# Thermal stress in tin grains with crossed c axes: limits and scaling

Two equal, bonded, elastic tin layers whose in-plane c axes cross at a right angle carry, after a uniform temperature change $\Delta T$ from a stress-free state,

$$\sigma_c=-\frac{(\alpha_c-\alpha_a)\,\Delta T}{S_{11}+S_{33}-2S_{13}},\qquad \sigma_a=-\sigma_c .$$

Here $\sigma_c$ and $\sigma_a$ are the stresses along the in-plane c and a axes of each layer. This page derives the formula and follows it as thickness, compliance, crossing angle and heating time change.

## Premises and conventions

- Tension is positive. $S_{ij}$ are the compliances of a tetragonal crystal with axis 3 along c, and shear strains are engineering strains.
- Each layer has one a axis in the plane and the other along the layer normal. The normal is free of stress.
- Stress is uniform within each layer, so free edges are outside the model. The stack is held flat, or is symmetric about its midplane, so it does not bend.
- The surroundings exert no net in-plane force on the stack.
- Expansion coefficients and compliances are constant over the temperature step.

The numbers describe a model of interlaced grains in a SAC305 joint, heated from 25 °C to 100 °C. All its material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $\alpha_c$ | 3 × 10⁻⁵ K⁻¹ |
| $\alpha_a$ | 1.5 × 10⁻⁵ K⁻¹ |
| $S_{11}$ | 0.04 GPa⁻¹ |
| $S_{33}$ | 0.015 GPa⁻¹ |
| $S_{13}$ | −0.005 GPa⁻¹ |
| $S_{44}$ | 0.045 GPa⁻¹ |

## The reference case

Let layer A have c along $x$ and layer B have c along $y$. Exchanging $x$ and $y$ exchanges the layers, so both have the same pair $(\sigma_c,\sigma_a)$. Along $x$, layer A contributes $\sigma_c$ and layer B contributes $\sigma_a$. Zero net force with equal thicknesses gives $\sigma_a=-\sigma_c$.

Bonding makes the strain along $x$ equal in both layers:

$$\alpha_c\Delta T+S_{33}\sigma_c+S_{13}\sigma_a=\alpha_a\Delta T+S_{11}\sigma_a+S_{13}\sigma_c .$$

Define the mismatch strain $e=(\alpha_c-\alpha_a)\Delta T$ and the mismatch compliance $M=S_{11}+S_{33}-2S_{13}$. Inserting $\sigma_a=-\sigma_c$ gives $e+M\sigma_c=0$, which is the stated result.

In the model, $e$ is 0.00112 and $M$ is 0.0650 GPa⁻¹. The stress along c is −17.3 MPa, a compression, and the stress along a is 17.3 MPa.

## Dimensional analysis

A common expansion $\alpha_a\Delta T$ in all directions fits both layers without stress, so the expansion coefficients enter through $e$ alone. The equations contain no length except through the ratio of thicknesses. Scaling all thicknesses together therefore leaves the stress unchanged.

The remaining dimensionless groups are $\sigma_cS_{11}$, $e$, $S_{33}/S_{11}$ and $S_{13}/S_{11}$. Linearity in $e$ then requires

$$\sigma_c=-\frac{e}{S_{11}}\,G\!\left(\frac{S_{33}}{S_{11}},\frac{S_{13}}{S_{11}}\right),\qquad G=\frac{1}{1+S_{33}/S_{11}-2S_{13}/S_{11}} .$$

Within the elastic model, doubling $\Delta T$ doubles the stress and reversing $\Delta T$ reverses it.

## Compliance ratio

Positive strain energy under in-plane loading requires $S_{11}S_{33}>S_{13}^2$. Use the variables

$$m=\frac{S_{33}}{S_{11}},\qquad n=-\frac{S_{13}}{\sqrt{S_{11}S_{33}}},\qquad |n|<1,$$

so that $M=S_{11}(1+m+2n\sqrt m)$. At fixed $n\neq0$ the two regimes are

$$\sigma_c\simeq-\frac{e}{S_{11}}\left(1-2n\sqrt m\right)\quad(m\ll1),\qquad
\sigma_c\simeq-\frac{e}{S_{33}}\left(1-\frac{2n}{\sqrt m}\right)\quad(m\gg1).$$

For $n=0$ the leading corrections are $-m$ and $-1/m$ instead. In either regime, the larger of the two axial compliances sets the stress. The leading forms cross at $m=1$, where $\sigma_c=-e/[2S_{11}(1+n)]$.

The coupling $n$ has its own small regime:

$$\sigma_c\simeq-\frac{e}{S_{11}+S_{33}}\left(1-\frac{2n\sqrt{S_{11}S_{33}}}{S_{11}+S_{33}}\right)\quad(|n|\ll1).$$

There is no regime in which coupling dominates: $2|n|\sqrt{S_{11}S_{33}}<S_{11}+S_{33}$ follows from $|n|<1$ and the inequality of arithmetic and geometric means. As $n$ approaches 1, $M$ approaches $(\sqrt{S_{11}}+\sqrt{S_{33}})^2$. As $n$ approaches $-1$, it approaches $(\sqrt{S_{11}}-\sqrt{S_{33}})^2$.

The model has $m$ equal to 0.375 and $n$ equal to 0.204.

## Thickness fraction

Let layer A occupy a fraction $f$ of the thickness and layer B the rest. The layers now carry different stresses. Force balance in the two directions reads

$$f\sigma_c^A+(1-f)\sigma_a^B=0,\qquad f\sigma_a^A+(1-f)\sigma_c^B=0 .$$

Using these to eliminate layer B from the two strain-matching conditions leaves, with $r=f/(1-f)$,

$$(S_{33}+rS_{11})\sigma_c^A+(1+r)S_{13}\sigma_a^A=-e,$$
$$(1+r)S_{13}\sigma_c^A+(S_{11}+rS_{33})\sigma_a^A=e .$$

Their solution is

$$\sigma_c^A=-\frac{(1-f)\,e\,[(1-f)S_{11}+fS_{33}+S_{13}]}{D+f(1-f)(S_{11}-S_{33})^2},$$
$$\sigma_a^A=\frac{(1-f)\,e\,[(1-f)S_{33}+fS_{11}+S_{13}]}{D+f(1-f)(S_{11}-S_{33})^2},$$

where $D=S_{11}S_{33}-S_{13}^2$. Layer B follows by replacing $f$ with $1-f$. The stresses along c and a are opposite at $f=1/2$, where the reference result returns.

**Thin layer A.** For $f\ll1$ and $S_{11}+S_{13}\neq0$,

$$\sigma_c^A\simeq-\frac{e(S_{11}+S_{13})}{D}(1+\kappa f),\qquad
\kappa=-1+\frac{S_{33}-S_{11}}{S_{11}+S_{13}}-\frac{(S_{33}-S_{11})^2}{D}.$$

Layer B then expands freely and imposes its strains on layer A. In the elastic model the limiting stress is −68.5 MPa, with $\kappa$ equal to −2.80.

**Thick layer A.** With $g=1-f\ll1$ and $S_{33}+S_{13}\neq0$,

$$\sigma_c^A\simeq-\frac{g\,e(S_{33}+S_{13})}{D}\left[1+g\left(\frac{S_{11}-S_{33}}{S_{33}+S_{13}}-\frac{(S_{11}-S_{33})^2}{D}\right)\right].$$

The stress vanishes in proportion to the thickness fraction of the other layer.

**Crossover.** The difference between the two c-axis stresses is

$$\sigma_c^A-\sigma_c^B=-\frac{e(1-2f)(S_{11}+S_{13})}{D+f(1-f)(S_{11}-S_{33})^2}.$$

The layers exchange roles at $f=1/2$. The model has $S_{11}+S_{13}>0$ and $S_{33}+S_{13}>0$, so its thinner layer carries the larger c-axis stress in magnitude.

## Crossing angle

Return to equal thicknesses and let the c axes lie at $+\theta/2$ and $-\theta/2$ from $x$. Reflection of $y$ exchanges the layers. Hence $\sigma_{xx}$ and $\sigma_{yy}$ are the same in both and vanish by force balance, while the shear stress is $+\tau$ in one layer and $-\tau$ in the other.

In the layer at $+\theta/2$, resolving this shear along the crystal axes gives

$$\sigma_c=\tau\sin\theta,\qquad \sigma_a=-\tau\sin\theta,\qquad \sigma_{ca}=\tau\cos\theta .$$

The shear strain $\gamma_{xy}$ is also opposite in the two layers. Bonding requires it to be equal, so it is zero:

$$0=(\varepsilon_c-\varepsilon_a)\sin\theta+\gamma_{ca}\cos\theta
=e\sin\theta+\tau\,(M\sin^2\theta+S_{44}\cos^2\theta).$$

The c-axis stress is therefore

$$\sigma_c=-\frac{e\sin^2\theta}{M\sin^2\theta+S_{44}\cos^2\theta}.$$

The regimes, with $\theta$ in radians, are

$$\sigma_c\simeq-\frac{e\theta^2}{S_{44}}\left[1-\left(\frac{M}{S_{44}}-\frac23\right)\theta^2\right]\quad(\theta\ll1),$$
$$\sigma_c\simeq-\frac{e}{M}\left(1-\frac{S_{44}}{M}\delta^2\right)\quad(\delta=\pi/2-\theta,\ |\delta|\ll1).$$

At small angles the crystal-axis shear is $\sigma_{ca}\simeq-e\theta/S_{44}$, one order in $\theta$ larger than $\sigma_c$. The two terms in the denominator are equal at $\tan\theta_*=\sqrt{S_{44}/M}$. There $\sigma_c$ has half its right-angle value. The model gives a crossover angle of 39.8 degrees.

## Heating time and creep

Now take equal layers crossed at a right angle and add creep. Let the von Mises creep rate be $\dot\varepsilon_0(q/q_0)^p$, with isotropic, volume-conserving flow along the stress deviator. The heating rate $\dot T$ and the creep parameters are constant, and the stress starts at zero.

The stress state $(\sigma_c,-\sigma_c,0)$ has zero mean and von Mises stress $q=\sqrt3\,|\sigma_c|$. The flow rule gives opposite creep rates along c and a, whose difference has magnitude $\sqrt3\,\dot\varepsilon_0(q/q_0)^p$. Differentiating the bonding condition in time yields

$$M\dot\sigma_c+\sqrt3\,\dot\varepsilon_0\left(\frac{\sqrt3|\sigma_c|}{q_0}\right)^{p}\mathrm{sgn}\,\sigma_c=-(\alpha_c-\alpha_a)\dot T .$$

Write $\dot e=|(\alpha_c-\alpha_a)\dot T|$. The steady stress and the crossover time are

$$\sigma_\infty=\frac{q_0}{\sqrt3}\left(\frac{\dot e}{\sqrt3\,\dot\varepsilon_0}\right)^{1/p},\qquad t_*=\frac{M\sigma_\infty}{\dot e}.$$

With $s=|\sigma_c|/\sigma_\infty$ and $u=t/t_*$, the equation becomes $ds/du=1-s^p$.

**Early.** Inserting $s=u$ into $s^p$ and integrating gives $s\simeq u-u^{p+1}/(p+1)$. The first term is the elastic result.

**Late.** Separation of variables, followed by the substitution $v=s^p$, gives the elapsed time as an integral:

$$u=\frac1p\int_0^{s^p}\frac{v^{1/p-1}}{1-v}\,dv
\simeq\frac1p\left[-\ln\big(p(1-s)\big)-\gamma_E-\psi_0(1/p)\right]\quad(s\to1),$$

where $\gamma_E$ is Euler's constant and $\psi_0$ the digamma function. Thus

$$1-s\simeq\frac1p\,e^{-\gamma_E-\psi_0(1/p)}\,e^{-pu}.$$

**Crossover.** The leading forms $s=u$ and $s=1$ meet at $u=1$. In temperature this is $\Delta T_*=M\sigma_\infty/|\alpha_c-\alpha_a|$. As $p\to\infty$ at fixed $\dot e/\dot\varepsilon_0$, the solution tends to $s=u$ below the crossover and $s=1$ above it, with $\sigma_\infty\to q_0/\sqrt3$. This is ideal plasticity with yield stress $q_0$.

For a fixed temperature step, let the ramp last $t_r$. At its end $u_r=|e|/(M\sigma_\infty)$, which scales as $t_r^{1/p}$. Setting $u_r=1$ defines the crossover ramp time

$$t_c=\frac{|e|}{\sqrt3\,\dot\varepsilon_0}\left(\frac{q_0M}{\sqrt3\,|e|}\right)^p,\qquad u_r^p=\frac{t_r}{t_c}.$$

A fast ramp ends at $|\sigma_c|\simeq(|e|/M)[1-t_r/((p+1)t_c)]$. A slow ramp ends at $\sigma_\infty$, which falls as $t_r^{-1/p}$.

## Numbers for the heated joint

The creep model assumes a rate $\dot\varepsilon_0$ of 10⁻⁶ s⁻¹ at $q_0$ equal to 20 MPa, an exponent $p$ of 5, and a ramp time of 600 s.

| Result of the model | Value |
|---|---|
| Elastic stress along c | −17.3 MPa |
| Steady creep stress $\sigma_\infty$ | 11.7 MPa |
| Crossover time $t_*$ at this heating rate | 407 s |
| Crossover temperature step $\Delta T_*$ | 50.8 K |
| Crossover ramp time $t_c$ for the full step | 85.9 s |
| Scaled ramp time $u_r$ | 1.48 |
| Stress along c at the end of the ramp | −11.6 MPa |

The assumed ramp is longer than $t_c$, so it ends on the creep side of the crossover. Its final compression along c is smaller than the elastic value, and the tension along a is reduced by the same factor.

The full creep solution for the compression along c at the end of the ramp is compared with its elastic and steady-creep limits as the ramp time $t_r$ varies, with the step from 25 to 100 °C and all material parameters held fixed. The two limits cross at $t_c$, equal to 85.9 s. The full solution stays below both, following the elastic limit for much shorter ramps and the falling steady stress for much longer ones.

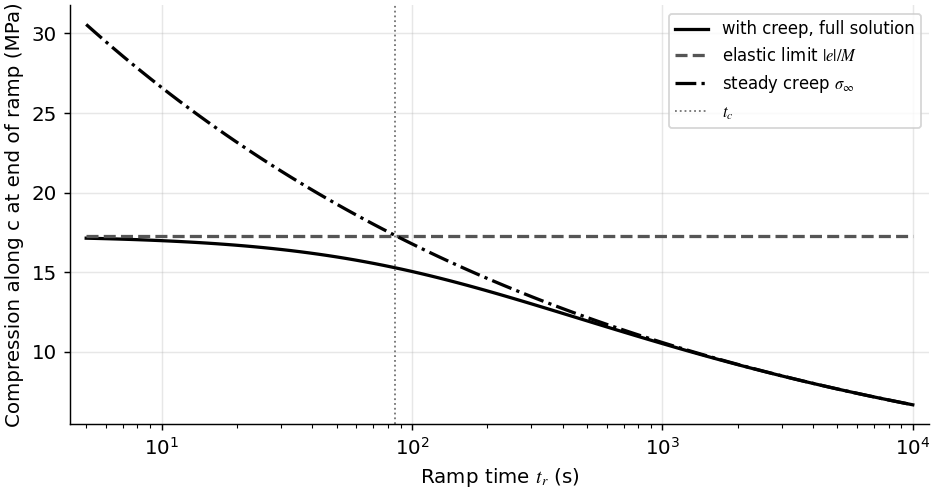

